\section*{Trigonal warping in graphite: scales, limits, cyclotron harmonics}

\textbf{Model.} I work near the $HKH$ axis with $\Gamma=2\cos(k_zc/2)>0$ and $\sigma=\tfrac{\sqrt3}{2}ak$. Here $k$ is the in-plane distance from the axis and $\varphi$ its azimuth. I set $\gamma_4=0$ and take the diagonal $E_3+\gamma_1\Gamma,\ E_3-\gamma_1\Gamma,\ E_3,\ E_3$, with $\gamma_0,\gamma_1,\gamma_3>0$. Then
\begin{equation}
H-E_3=\begin{pmatrix}\gamma_1\Gamma&0&-g&-g^*\\0&-\gamma_1\Gamma&g&-g^*\\-g^*&g^*&0&f\\-g&-g&f^*&0\end{pmatrix},\quad
g=\frac{\gamma_0\sigma e^{i\varphi}}{\sqrt2},\quad f=\gamma_3\Gamma\sigma e^{i\varphi}.
\end{equation}
For $|E-E_3|\ll\gamma_1\Gamma$ and $\gamma_0\sigma\ll\gamma_1\Gamma$, second-order elimination of the first two states cancels on the doublet's diagonal and leaves
\begin{equation}
h=\gamma_3\Gamma\sigma e^{i\varphi}-\frac{\gamma_0^2\sigma^2}{\gamma_1\Gamma}e^{-2i\varphi},\qquad |E-E_3|=|h|.
\end{equation}

\textbf{Dimensional analysis.} Balancing the two terms gives
\begin{equation}
\sigma_0=\frac{\Gamma^2\gamma_1\gamma_3}{\gamma_0^2},\qquad
E_0=\frac{\Gamma^3\gamma_1\gamma_3^2}{\gamma_0^2},\qquad
\eta=\frac{\Gamma\gamma_3}{\gamma_0}.
\end{equation}
With $z=(\sigma/\sigma_0)e^{i\varphi}$, $u=|z|$ and $\varepsilon=|E-E_3|/E_0$,
\begin{equation}
h/E_0=z-\bar z^2,\qquad \varepsilon^2=u^2+u^4-2u^3\cos3\varphi .
\end{equation}
The nodes are $z=0$ and three legs at $u=1$, $\cos3\varphi=1$. Near the leg $z=1+x+iy$, $h/E_0\simeq-x+3iy$. It winds by $-1$, the centre by $+1$, so their Berry phases of magnitude $\pi$ have opposite signs. On a leg axis $\varepsilon=u(1-u)$ peaks at $u=1/2$, while $\varepsilon$ rises sideways. This saddle merges the pockets at
\begin{equation}
E_L=\frac{E_0}{4}=\frac{\Gamma^3\gamma_1\gamma_3^2}{4\gamma_0^2}.
\end{equation}

\textbf{Parameters one at a time.} $E_L$ is linear in $\gamma_1$, quadratic in $\gamma_3$ and falls as $\gamma_0^{-2}$. The first four-band correction comes from the energy dependence of the elimination, which multiplies $E-E_3$ by $1+\gamma_0^2\sigma^2/(\gamma_1\Gamma)^2=1+\eta^2u^2$. At $u=1/2$,
\begin{equation}
E_L\to\frac{E_0}{4}\left(1-\frac{\eta^2}{4}+O(\eta^4)\right).
\end{equation}
So small $\gamma_3/\gamma_0$ or small $\Gamma$ restores the two-band result. Along the axis, with $\kappa=\pi/c-k_z$,
\begin{equation}
\frac{E_L(k_z)}{E_L(0)}\simeq1-\tfrac38(k_zc)^2\ \ (K),\qquad
E_L\simeq\frac{\gamma_1\gamma_3^2(c\kappa)^3}{4\gamma_0^2}\left[1-\tfrac18(c\kappa)^2\right]\ \ (H).
\end{equation}

\textbf{Orbit areas.} Let $A$ be the area in the $z$ plane and $w=h/E_0$.

\emph{Small $\varepsilon$.} Each pocket has $A=\int_{|w|<\varepsilon}d^2w/|1-4|z|^2|$. At the centre $|z|\simeq|w|$. At a leg, $w=p+iq$ gives $|z|^2-1\simeq-2p-p^2+q^2/3$, and averaging over $\arg w$ turns the integrand into $(1+4|w|^2)/3$.

\emph{Large $\varepsilon$.} I invert $\sqrt\varepsilon=u|1-u^{-1}e^{3i\varphi}|^{1/2}$ by Lagrange's theorem. In the angular average of $u^2$ the terms between $\varepsilon$ and $\varepsilon^{-1}$ vanish, and the latter has coefficient $-\binom{1/2}{2}^2=-1/64$.

The mass $m_c=(\hbar^2/2\pi)\,dA_k/dE$ has the scale $m_0=2\hbar^2\Gamma\gamma_1/(3a^2\gamma_0^2)$, free of $\gamma_3$:

\begin{center}
\begin{tabular}{lll}
orbit & $A/\pi$ & $m_c/m_0$\\ \hline
centre, $\varepsilon\ll1/4$ & $\varepsilon^2(1+2\varepsilon^2)$ & $2\varepsilon(1+4\varepsilon^2)$\\
one leg, $\varepsilon\ll1/4$ & $\tfrac13\varepsilon^2(1+2\varepsilon^2)$ & $\tfrac23\varepsilon(1+4\varepsilon^2)$\\
merged, $\varepsilon\gg1/4$ & $\varepsilon-1/(64\varepsilon)$ & $1+1/(64\varepsilon^2)$
\end{tabular}
\end{center}
The leading centre and merged masses cross at $\varepsilon=1/2$, which is $2E_L$.

\textbf{Harmonics.} In a field along the axis, one sense of $B$ replaces $z$ by a multiple of the lowering operator $b$. Then $h$ contains $b$ and $b^{\dagger2}$, which change the level index by $-1$ and $+2$, equal modulo 3. Warping therefore mixes $n$ with $n\pm3p$. Circularly polarised light adds $\pm1$, so $n\to n\pm(3p\pm1)$.

For the strengths I use the semiclassical orbit
\begin{equation}
\frac{dz}{d\tau}=i\left(z+2|z|^2z-3\bar z^2\right),\qquad z=\sum_m Z_me^{im\omega\tau},
\end{equation}
with $\tau$ proportional to time on each orbit. Threefold symmetry leaves $m=1,-2,4,-5,\dots$, and the velocity harmonics obey $|v_m|\propto|mZ_m|$. To first order in the warping,
\begin{align}
\varepsilon\ll1/4\ \text{(centre)}:&\quad Z_{-2}/Z_1=\varepsilon,\quad Z_4/Z_1=O(\varepsilon^2),\\
\varepsilon\gg1/4:&\quad Z_{-2}/Z_1=\frac{1}{3\sqrt\varepsilon},\quad Z_4/Z_1=\frac{1}{6\sqrt\varepsilon}.
\end{align}
Hence $|v_{-2}/v_1|$ grows as $2\varepsilon$ and decays as $2/(3\sqrt\varepsilon)$. These asymptotes cross at $\varepsilon=3^{-2/3}=0.481$. At large $\varepsilon$, $|v_4|=|v_{-2}|$ to this order. A single leg orbit lacks threefold symmetry, so this selection argument does not apply to it.

\textbf{Numbers at $K$.} I take the compiled values $a=2.461$~\AA\ (Wikipedia, 300 K) and $c=6.7076$~\AA\ (Lebedeva 2016, 297 K). My assumed model parameters are $\gamma_0=3$~eV, $\gamma_1=0.4$~eV and $\gamma_3=0.3$~eV. The model then gives:
\begin{itemize}
\item $\eta=0.200$, leg distance $k_0=0.250$~nm$^{-1}$, and $E_L=8.00$~meV, or 7.92~meV with the $\eta^2$ correction.
\item At $|E-E_3|=100$~meV, $\varepsilon=3.12$ and $|E-E_3|/(\gamma_1\Gamma)=0.125$. In the two-band approximation the mass is $0.0747\,m_e$, and the cyclotron energies below use this value. At $B=1$~T the fundamental lies at 1.55~meV, the second harmonic at 3.10~meV and the fourth at 6.20~meV. The first-order amplitude ratio is $|v_{-2}/v_1|=0.377$.
\item At 2~meV the centre orbit has $|v_{-2}/v_1|=0.125$. Its area holds one flux quantum at 81.1~mT, so the semiclassical result requires $B$ well below this.
\item $E_L(k_z)$ falls to 2~meV at $k_z=2.65$~nm$^{-1}$. Closer to $K$ this energy lies in the four-pocket regime; closer to $H$ it lies above the merger.
\end{itemize}

The merger energy falls steadily from 8.00 meV at $K$ towards zero at $H$, separating four pockets below the curve from a single merged orbit above it. The horizontal line at 2 meV meets the curve at $k_z=2.65$ nm$^{-1}$, where an orbit of this energy changes regime. Plotted is the two-band $E_L(k_z)$ with $\gamma_0=3$ eV, $\gamma_1=0.4$ eV and $\gamma_3=0.3$ eV held fixed.

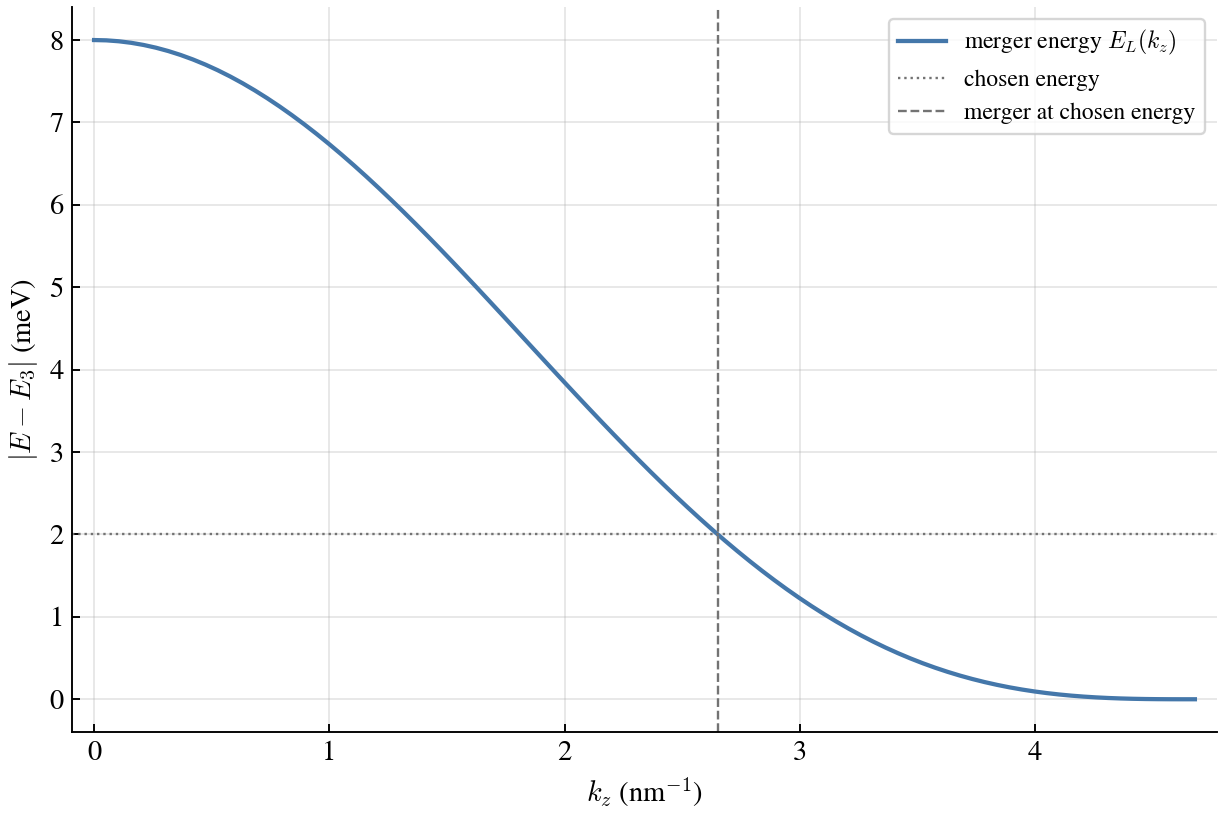

